# First wave from a square-law transistor into a charged line

**Student:** An nMOS transistor is switched on at the near end of a wire charged to 1.8 V. Why is the near end not simply at ground a moment later?

**Lecturer:** Because the line supplies current, and the transistor needs a drain voltage to carry it. Let us fix the model. The line is lossless, with characteristic impedance $Z_0$ and one-way delay $T$. It rests at voltage $V_0$ with zero current, and its far end is open. The source of the transistor is grounded, the pull-up is off, and the drain has no capacitance. At $t=0$ the gate steps from ground to $V_0$.

For numbers, take a supply of 1.8 V, an assumed $Z_0$ of 50 Ω, an assumed threshold voltage $V_T$ of 0.5 V, and an assumed gain $k$ of 2 mA/V². The overdrive is $V_o=V_0-V_T$, which is 1.30 V.

**Student:** A line has a voltage at every point. How can that be a small model?

**Lecturer:** Let $x$ run from the transistor into the line, and count the line current $i$ positive along $+x$. With inductance $\ell$ and capacitance $c$ per length, the line obeys

$$\frac{\partial v}{\partial x}=-\ell\frac{\partial i}{\partial t},\qquad \frac{\partial i}{\partial x}=-c\frac{\partial v}{\partial t}.$$

Its solutions are two travelling waves,

$$v=f(t-x/s)+g(t+x/s),\qquad i=\frac{f-g}{Z_0},$$

with $s=1/\sqrt{\ell c}$ and $Z_0=\sqrt{\ell/c}$. At the near end we therefore need two amplitudes, the outgoing $f$ and the incoming $g$. Those two modes and one transistor are the whole model.

**Student:** You have still hidden the far end inside $g$.

**Lecturer:** For a limited time it has nothing new to say. At rest, $v=V_0$ and $i=0$ give $f=g=V_0/2$. A change in $f$ made at $t=0$ reaches the far end at $T$, and its reflection returns at $2T$. So for $0<t<2T$ the incoming amplitude stays at $g=V_0/2$.

Call the near-end voltage $V$ and the current into the drain $I$. Then $f=V-V_0/2$. Since $I$ flows out of the line, $I=-i$ at $x=0$, and

$$I=\frac{g-f}{Z_0}=\frac{V_0-V}{Z_0}.$$

This is the load line of a source $V_0$ behind a resistance $Z_0$. The launched step is $V-V_0=-Z_0I$, a falling one.

## The small driver

**Student:** Now the transistor. It is fully on, so may I replace it by its on-resistance?

**Lecturer:** Let us solve it first and then test that idea. The square law for $V\ge 0$ is

$$I=\begin{cases}k\left(V_oV-\tfrac12V^2\right), & V\le V_o\quad\text{(triode)}\\[2pt] \tfrac12kV_o^2, & V\ge V_o\quad\text{(saturation)}.\end{cases}$$

The drain starts at $V_0$, which is above $V_o$, so try saturation. The current is then known before the voltage is, and the load line gives

$$V=V_0-\tfrac12aV_o^2,\qquad a=kZ_0.$$

Here $a$ has the unit of an inverse voltage, and its value is 0.100 V⁻¹. The current is 1.69 mA, the step has a height of 84.5 mV, and the near end settles at 1.7155 V. That exceeds $V_o$, so the assumption of saturation is consistent.

**Student:** Consistent is not the same as unique. Might a triode solution exist as well?

**Lecturer:** Write the load line as $V+Z_0I(V)=V_0$. The drain current never decreases with $V$ in this law, so the left side rises strictly. It is zero at $V=0$ and at least $V_0$ at $V=V_0$. There is one crossing, and we have found it.

**Student:** Then let me try the on-resistance. Near $V=0$ the triode law has the slope $kV_o$, so I get a divider:

$$V_{\text{div}}=\frac{V_0}{1+aV_o}.$$

For this driver that is 1.593 V.

**Lecturer:** Your step is 207 mV high, more than twice the step of the model. The divider lets the current grow in proportion to $V$ all the way up to $V_0$, whereas the square law holds it at $kV_o^2/2$ above $V_o$. The small-voltage slope is being used at a large voltage.

## The general statement

**Student:** Suppose the transistor were wider. At some point the saturation answer must fall below $V_o$.

**Lecturer:** It does so when $k$ exceeds

$$k_*=\frac{2(V_0-V_o)}{Z_0V_o^2},$$

which is 11.8 mA/V² here. "Small driver" means $k<k_*$ on this line. Beyond $k_*$ we put the triode current into the load line:

$$V_0-V=a\left(V_oV-\tfrac12V^2\right)
\quad\Longrightarrow\quad
\tfrac12aV^2-(1+aV_o)V+V_0=0.$$

With $D=(1+aV_o)^2-2aV_0$, the two roots are

$$V_\pm=\frac{1+aV_o\pm\sqrt D}{a}=V_o+\frac{1\pm\sqrt D}{a}.$$

**Student:** Why take the minus sign? A quadratic has no opinion about transistors.

**Lecturer:** The region of validity decides. The triode law needs $V\le V_o$. The second form shows that $V_+$ lies above $V_o$ whenever it is real, so it is rejected. The root $V_-$ meets the condition when $D\ge1$. Now rewrite $D$:

$$D=1+2a\left[V_o-\left(V_0-\tfrac12aV_o^2\right)\right].$$

Thus $D\ge1$ holds when the saturation value is at or below $V_o$. The two cases fit together without a gap, and the general statement is

$$V=\begin{cases}V_0-\tfrac12aV_o^2, & V_0-\tfrac12aV_o^2>V_o\\[4pt]
\dfrac{1+aV_o-\sqrt{(1+aV_o)^2-2aV_0}}{a}, & \text{otherwise.}\end{cases}$$

At the border $D=1$, and both lines give $V=V_o$.

**Student:** I put the small driver into the square-root formula anyway. It returns a real number, 1.7245 V, close to yours. What is wrong with it?

**Lecturer:** It lies above $V_o$, where the triode law does not apply. Completing the square shows what the formula has done:

$$k\left(V_oV-\tfrac12V^2\right)=\tfrac12kV_o^2-\tfrac12k(V-V_o)^2.$$

Past $V_o$ the parabola bends down and understates the current. The false root is therefore too high by $\tfrac12a(V_--V_o)^2$, which is 9.01 mV. A real square root does not certify the triode branch. The test is $D\ge1$, and here $D$ is 0.917.

## The same line with a wider transistor

**Student:** Then show me a case in which the square root is the right answer.

**Lecturer:** Keep the line and both voltages, and multiply $k$ by ten. The table puts both drivers through the same formulas.

| Quantity | Small driver | Ten times the gain |
|---|---:|---:|
| $k$ in mA/V² | 2 | 20 |
| $a$ in V⁻¹ | 0.100 | 1 |
| Saturation formula in V | 1.7155 | 0.95500 |
| Square-root formula in V | 1.7245 | 1.0000 |
| $V_o$ in V | 1.30 | 1.30 |
| Accepted branch | saturation | triode |
| Near-end voltage in V | 1.7155 | 1.0000 |
| Drain current in mA | 1.69 | 16 |

For the wider transistor the saturation formula gives a value below $V_o$ and contradicts itself. The square-root formula gives a value below $V_o$ and agrees with its own premise.

**Student:** Ten times the gain, yet less than ten times the current?

**Lecturer:** Yes. The wider transistor pulls its own drain below $V_o$, and in triode the current is less than $kV_o^2/2$. The small driver keeps its drain above $V_o$, so its current is proportional to $k$.

The near-end voltage falls in a straight line with increasing gain until it meets $V_o$ at $k_*$; beyond that it falls more slowly and stays above the continued saturation formula. Both curves are drawn against $k$ for $0<t<2T$, with $V_0$ held at 1.8 V, $Z_0$ at 50 Ω and $V_T$ at 0.5 V.

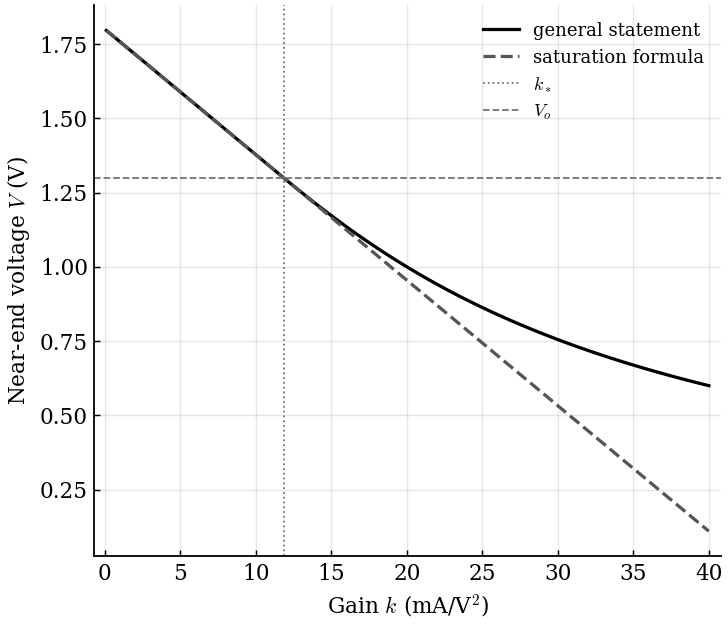

**Student:** Has my divider at least become correct, now that the transistor is in triode?

**Lecturer:** No. It gives 0.783 V, against 1 V from the square law. The term $-kV^2/2$ reduces the current, so the near end stays higher. Your divider is the limit of small line voltage: at fixed $a$ and $V_o$,

$$\lim_{V_0\to0}\frac{V_-}{V_0}=\frac{1}{1+aV_o}.$$

## A check by energy

**Student:** One last objection. The load line contains a resistance $Z_0$, but the line is lossless. Where does the energy go?

**Lecturer:** Follow the front. In unit time it passes over a length $s$ of line. There the voltage changes from $V_0$ to $V$, and the magnitude of the current changes from zero to $I$. Since $cs=1/Z_0$ and $\ell s=Z_0$, electric energy is released at the rate $(V_0^2-V^2)/(2Z_0)$, and magnetic energy is built up at the rate $Z_0I^2/2$. With $I=(V_0-V)/Z_0$,

$$\frac{V_0^2-V^2}{2Z_0}-\frac{Z_0I^2}{2}
=\frac{(V_0-V)\left[(V_0+V)-(V_0-V)\right]}{2Z_0}=VI.$$

The difference is the power entering the transistor. For the small driver, 2.9706 mW is released, 0.0714 mW goes into the magnetic field, and 2.8992 mW is dissipated in the channel. In this balance $Z_0$ burns nothing. It sets how much current accompanies a given voltage step.

**Student:** So for the small driver I compute the saturation current, multiply by $Z_0$, and subtract from $V_0$. If the result falls to $V_o$ or below, I use the minus root.

**Lecturer:** Yes, for $0<t<2T$, with a line at rest, an abrupt gate step, no drain capacitance and the square law. At $2T$ the incoming amplitude $g$ changes, and the load line must be drawn again with the new $2g$ in place of $V_0$.